# Gaussian frequency noise: the Kubo–Anderson decay

A spin whose Larmor frequency fluctuates accumulates a random phase. If the fluctuation is Gaussian with variance $D^2$ and memory $e^{-|t|/\tau}$, the averaged transverse magnetisation decays as

$$G(t)=\exp\!\left[-D^2\tau^2\left(e^{-t/\tau}-1+\frac{t}{\tau}\right)\right],\qquad t\ge 0 .$$

This page derives the formula, its two limits and the width of the resulting line. It then applies them to a model proton line in hydrogen-loaded niobium.

## 1. Premises and conventions

**P1. Longitudinal noise.** The field on each spin points along $z$, including its fluctuating part. The spin has angular frequency $\omega_0+\delta\omega(t)$, where $\delta\omega$ is a classical random function. Spin flips caused by transverse fluctuating fields are left out of the model.

**P2. Stationary Gaussian process.** Any finite set of values $\delta\omega(t_1),\dots,\delta\omega(t_n)$ is jointly Gaussian, with zero mean and with statistics that do not depend on the origin of time.

**P3. Exponential memory.** The correlation function is

$$C(t_1-t_2)=\langle\delta\omega(t_1)\,\delta\omega(t_2)\rangle=D^2e^{-|t_1-t_2|/\tau},\qquad D>0,\ \tau>0 .$$

**P4. Ensemble.** All spins start with the same transverse phase at $t=0$, independently of the noise. The signal is the average over the noise, written $\langle\cdots\rangle$.

All frequencies $D$, $\omega_0$ and $\Omega$ are angular frequencies. Division by $2\pi$ gives the frequency in hertz.

## 2. From precession to a random phase

The equation of motion is $\dot{\mathbf M}=\gamma\,\mathbf M\times\mathbf B$. For $\mathbf B$ along $z$ and $\omega=\gamma B_z$ its transverse components are

$$\dot M_x=\omega M_y,\qquad \dot M_y=-\omega M_x .$$

With $M_+=M_x+iM_y$ they combine to $\dot M_+=-i\omega M_+$. Set $\omega=\omega_0+\delta\omega(t)$ and $M_+=m\,e^{-i\omega_0t}$. The constant frequency cancels, which leaves

$$\dot m=-i\,\delta\omega(t)\,m .$$

This is a scalar equation, so its coefficients at different times commute and no time ordering is needed. Its solution is

$$m(t)=m(0)\,e^{-i\varphi(t)},\qquad \varphi(t)=\int_0^t\delta\omega(t')\,dt' .$$

By P4 the normalised signal is

$$G(t)=\frac{\langle m(t)\rangle}{m(0)}=\left\langle e^{-i\varphi(t)}\right\rangle .$$

The task is now to average the exponential of one random number, $\varphi(t)$.

## 3. Why the second cumulant suffices

**The phase is Gaussian.** Approximate the integral by a Riemann sum $\varphi_N=\sum_j\delta\omega(t_j)\,\Delta t$. By P2 each $\varphi_N$ is a linear combination of jointly Gaussian variables, hence Gaussian. Because $C$ is continuous, $\varphi_N$ converges to $\varphi$ in mean square. For real $a$ and $b$ we have $|e^{-ia}-e^{-ib}|\le|a-b|$, so the characteristic functions converge too. The limit of Gaussian characteristic functions with converging means and variances is again of Gaussian form, so $\varphi(t)$ is Gaussian with zero mean.

**The average.** Let $v=\langle\varphi^2\rangle$. For $v>0$, completing the square gives

$$-\frac{\varphi^2}{2v}-i\varphi=-\frac{(\varphi+iv)^2}{2v}-\frac v2 .$$

The integrand is entire and decays at large $|\mathrm{Re}\,\varphi|$ in any horizontal strip, so the contour may be shifted by $iv$. The remaining normalised Gaussian integral equals one:

$$\left\langle e^{-i\varphi}\right\rangle=\int_{-\infty}^{\infty}\frac{d\varphi}{\sqrt{2\pi v}}\,e^{-\varphi^2/2v-i\varphi}=e^{-v/2}.$$

At $t=0$ both sides equal one.

**The same statement in cumulants.** The cumulants $\kappa_n$ of $\varphi$ are defined by the expansion in a real parameter $\lambda$,

$$\ln\left\langle e^{-i\lambda\varphi}\right\rangle=\sum_{n\ge1}\frac{(-i\lambda)^n}{n!}\,\kappa_n .$$

Replacing $\varphi$ by $\lambda\varphi$ in the Gaussian average turns the left side into $-\lambda^2v/2$. Comparison of powers gives $\kappa_2=v$ and $\kappa_n=0$ for every other $n$. The series therefore ends at second order, whatever the size of $D\tau$. For instance, the fourth cumulant is $\langle\varphi^4\rangle-3\langle\varphi^2\rangle^2$, and the Gaussian moment $\langle\varphi^4\rangle=3v^2$ makes it vanish.

**The Gaussian premise is essential.** Take a static offset that equals $+D$ or $-D$ with equal probability. Its correlation function is $D^2$, the same as that of a static Gaussian offset. Yet its signal is $\cos Dt$, whereas the Gaussian offset gives $e^{-D^2t^2/2}$. The fourth cumulant of the two-valued phase is

$$D^4t^4-3D^4t^4=-2D^4t^4 ,$$

which is nonzero for $t>0$. Variance and memory alone do not fix the signal; P2 is needed as well.

## 4. The phase variance

From the definition of the phase,

$$\langle\varphi^2\rangle=\int_0^t\!dt_1\int_0^t\!dt_2\;C(t_1-t_2).$$

The integrand is symmetric under exchange of $t_1$ and $t_2$, so the square contributes twice the triangle $t_2<t_1$. Put $s=t_1-t_2$. For a given $s$ the later time $t_1$ runs from $s$ to $t$, an interval of length $t-s$. Hence

$$\langle\varphi^2\rangle=2D^2\int_0^t(t-s)\,e^{-s/\tau}\,ds .$$

The two parts of the integral are

$$t\int_0^te^{-s/\tau}ds=t\tau\left(1-e^{-t/\tau}\right),$$

$$\int_0^ts\,e^{-s/\tau}ds=\tau^2-\tau(t+\tau)\,e^{-t/\tau}.$$

In their difference the terms $t\tau e^{-t/\tau}$ cancel, and

$$\langle\varphi^2\rangle=2D^2\tau^2\left(e^{-t/\tau}-1+\frac t\tau\right).$$

Inserting this into $G=e^{-\langle\varphi^2\rangle/2}$ gives

$$\boxed{\,G(t)=\exp\!\left[-D^2\tau^2 f(t/\tau)\right],\qquad f(x)=e^{-x}-1+x\,}$$

## 5. A second route to the same function

The result can be checked without the double integral. Consider the stochastic equation

$$d(\delta\omega)=-\frac{\delta\omega}{\tau}\,dt+D\sqrt{\frac2\tau}\,dw,$$

where $w$ is a standard Wiener process, and start $\delta\omega$ from a Gaussian distribution of variance $D^2$. The solution is a stationary Gaussian process with correlation function $D^2e^{-|t|/\tau}$. Mean and correlation function fix the law of a Gaussian process, so this is the noise of P2 and P3.

Define, with a real parameter $q$ that has the dimension of time,

$$F(q,t)=\left\langle e^{-iq\,\delta\omega(t)-i\varphi(t)}\right\rangle,\qquad G(t)=F(0,t).$$

Itô's rule supplies a second-order term $-\tfrac12q^2\,(2D^2/\tau)\,dt$ besides the ordinary differentials. Since $\partial_qF=\langle-i\,\delta\omega\,e^{-iq\delta\omega-i\varphi}\rangle$, averaging yields

$$\frac{\partial F}{\partial t}=\left(1-\frac q\tau\right)\frac{\partial F}{\partial q}-\frac{D^2q^2}{\tau}F .$$

The initial condition is $F(q,0)=e^{-D^2q^2/2}$. Try $F=\exp[-D^2q^2/2-b(t)\,q-c(t)]$. The quadratic terms in $q$ cancel, and the lower powers require

$$\dot b=D^2-\frac b\tau,\qquad \dot c=b,\qquad b(0)=c(0)=0 .$$

The solutions are

$$b=D^2\tau\left(1-e^{-t/\tau}\right),\qquad c=D^2\tau^2\left(e^{-t/\tau}-1+\frac t\tau\right).$$

A linear first-order equation with these smooth coefficients has a unique solution along its characteristics, so the trial form is the solution. At $q=0$ it gives $G=e^{-c}$, in agreement with section 4.

## 6. Slow and fast modulation

The dimensionless number $K=D\tau$ compares the memory time with the time $1/D$ in which a typical offset turns the phase by one radian.

Two sets of bounds on $f$ control the limits. First, write $f(x)=\int_0^x(x-s)e^{-s}ds$ and use $1-s\le e^{-s}\le1$ for $s\ge0$:

$$\frac{x^2}{2}-\frac{x^3}{6}\le f(x)\le\frac{x^2}{2}.$$

Second, $0\le1-e^{-x}\le1$ gives

$$x-1\le f(x)\le x .$$

**Slow modulation.** Hold $u=Dt$ fixed, so that $x=u/K$. The first set becomes

$$\frac{u^2}{2}-\frac{u^3}{6K}\le K^2f(u/K)\le\frac{u^2}{2}.$$

As $K\to\infty$ the bounds meet and

$$G(t)\to e^{-D^2t^2/2}.$$

Each spin keeps its offset during the decay, and the signal is the Fourier transform of the Gaussian distribution of offsets.

**Fast modulation.** Define

$$\frac1{T_2}=D^2\tau .$$

Since $K^2t/\tau=t/T_2$, the boxed formula can be factored without approximation:

$$G(t)=e^{-t/T_2}\exp\!\left[K^2\left(1-e^{-t/\tau}\right)\right].$$

The second factor lies between $1$ and $e^{K^2}$, so for all $t\ge0$

$$0\le G(t)-e^{-t/T_2}\le e^{K^2}-1 .$$

As $K\to0$ the right side vanishes and the decay becomes exponential, uniformly in time. The rate $D^2\tau$ falls when the noise becomes faster. This is motional narrowing.

For any finite $K$ the factored form also shows both behaviours in one curve. At $t\ll\tau$ the exponent starts as $-D^2t^2/2$. At $t\gg\tau$ the signal approaches $e^{K^2}e^{-t/T_2}$, an exponential with a raised prefactor.

## 7. The line and its width

Let $\Omega$ be the offset from $\omega_0$. The line normalised to unit area is

$$I(\Omega)=\frac1\pi\int_0^\infty G(t)\cos(\Omega t)\,dt .$$

**Sum of Lorentzians.** Expand the factor $\exp(-K^2e^{-t/\tau})$ of $G$ in powers of $e^{-t/\tau}$. The sum of the absolute values of the terms is integrable, so the integration may be done term by term:

$$I(\Omega)=\frac{e^{K^2}}{\pi}\sum_{n=0}^\infty\frac{(-K^2)^n}{n!}\,\frac{\Gamma_n}{\Gamma_n^2+\Omega^2},\qquad \Gamma_n=\frac{K^2+n}{\tau}.$$

As $K\to0$ at fixed $\Omega T_2$, the term $n=0$ remains: a Lorentzian with half width $\Gamma_0=1/T_2$.

**Second moment.** Stationarity makes $G(|t_i-t_j|)$ the average of $e^{-i[\varphi(t_i)-\varphi(t_j)]}$. It is therefore a positive-definite function, and Bochner's theorem gives $I(\Omega)\ge0$. Near $t=0$ we have $G(|t|)=1-D^2t^2/2+O(|t|^3)$, so

$$\int_{-\infty}^\infty\Omega^2I(\Omega)\,d\Omega=-G''(0)=D^2 .$$

The second moment does not depend on $\tau$. Motion narrows the centre of the line while the wings keep the second moment fixed.

**Integral width.** Define the width $W$ as area divided by peak height. Since $G>0$ and $\cos\Omega t\le1$, the peak is at $\Omega=0$, and

$$W=\frac1{I(0)}=\frac{\pi}{\int_0^\infty G(t)\,dt}.$$

With $a=K^2$ and the substitution $y=a\,e^{-t/\tau}$ the integral becomes a lower incomplete gamma function:

$$\int_0^\infty G\,dt=\tau\,e^a a^{-a}\,\gamma(a,a),\qquad \gamma(a,a)=\int_0^ay^{a-1}e^{-y}dy .$$

Three properties follow from the earlier sections.

1. The upper bounds $f\le x^2/2$ and $f\le x$ bound $G$ from below. For every $K$ this gives
$$W\le\sqrt{2\pi}\,D\qquad\text{and}\qquad W\le\pi D^2\tau .$$
2. The factored form of $G$ gives $T_2\le\int_0^\infty G\,dt\le e^{K^2}T_2$, hence
$$e^{-K^2}\,\pi D^2\tau\le W\le\pi D^2\tau .$$
The second bound in item 1 is thus reached as $K\to0$. The first is reached as $K\to\infty$: at fixed $Dt$ the signal falls with growing $K$, so for $K\ge1$ it is dominated by its integrable form at $K=1$, and the limit may be taken under the integral.
3. At fixed $D$ the exponent $D^2\int_0^t(t-s)e^{-s/\tau}ds$ increases with $\tau$ for $t>0$. Thus $G$ decreases and $W$ increases with $\tau$.

The two upper bounds are equal at $D\tau=\sqrt{2/\pi}$, which marks the crossover between the regimes.

## 8. Illustration: a proton line in hydrogen-loaded niobium

Consider protons in a model niobium wiring film loaded with hydrogen. Each proton hops between sites and sees a changing longitudinal local field. The model takes the resulting frequency offset to obey P1–P4.

The amplitude is an assumed $D/2\pi=$ 10 kHz, independent of temperature. The memory time is thermally activated,

$$\tau(T)=\tau_0\,e^{E_a/k_BT},$$

with assumed $\tau_0=$ 10⁻¹² s and assumed $E_a=$ 0.25 eV. All results below belong to this model.

Because $\tau$ decreases with $T$, property 3 makes the line narrow on heating. Setting $D\tau=\sqrt{2/\pi}$ gives the crossover temperature

$$T_\times=\frac{E_a}{k_B\ln\!\left[\sqrt{2/\pi}/(D\tau_0)\right]},$$

which is 177 K. At this temperature the width is 0.666 times the common value of the two upper bounds.

In hertz the slow bound is $D/\sqrt{2\pi}$, or 25.1 kHz at every temperature. The fast bound is $D^2\tau/2$. The width $W/2\pi$ in the table comes from numerical integration of the boxed $G(t)$.

| $T$ (K) | $\tau$ (s) | $D\tau$ | $W/2\pi$ (kHz) | fast bound (kHz) |
|---|---|---|---|---|
| 140 | 9.99 × 10⁻⁴ | 62.8 | 25.0 | 1970 |
| 165 | 4.33 × 10⁻⁵ | 2.72 | 22.6 | 85.4 |
| 180 | 9.99 × 10⁻⁶ | 0.628 | 14.8 | 19.7 |
| 220 | 5.33 × 10⁻⁷ | 0.0335 | 1.05 | 1.05 |

The crossover lies between the second and third rows. In the first two rows the slow bound is the tighter one; in the last two it is the fast bound.

How does the width pass from one bound to the other as the film warms? The plot shows $W/2\pi$ and both bounds against temperature, with $D/2\pi=$ 10 kHz, $\tau_0=$ 10⁻¹² s and $E_a=$ 0.25 eV held fixed. The width stays close to the slow bound on the cold side, runs visibly below both bounds around $T_\times$, and approaches the fast bound on the warm side.

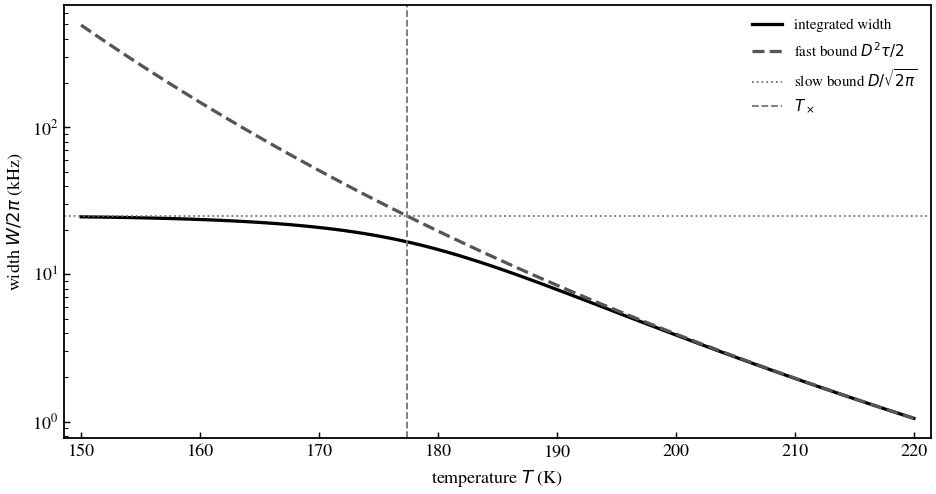

The table also shows what happens if the fast formula is used too close to the crossover. If $W$ were proportional to $\tau$, the last two rows would give the activation energy

$$E_{\rm app}=\frac{k_B\ln(W_3/W_4)}{1/T_3-1/T_4},$$

where the subscripts number the rows. Its value is 0.225 eV, below the $E_a$ put into the model. The third row has not reached the fast limit, so its width lies below $\pi D^2\tau$ by a larger factor than that of the fourth row. 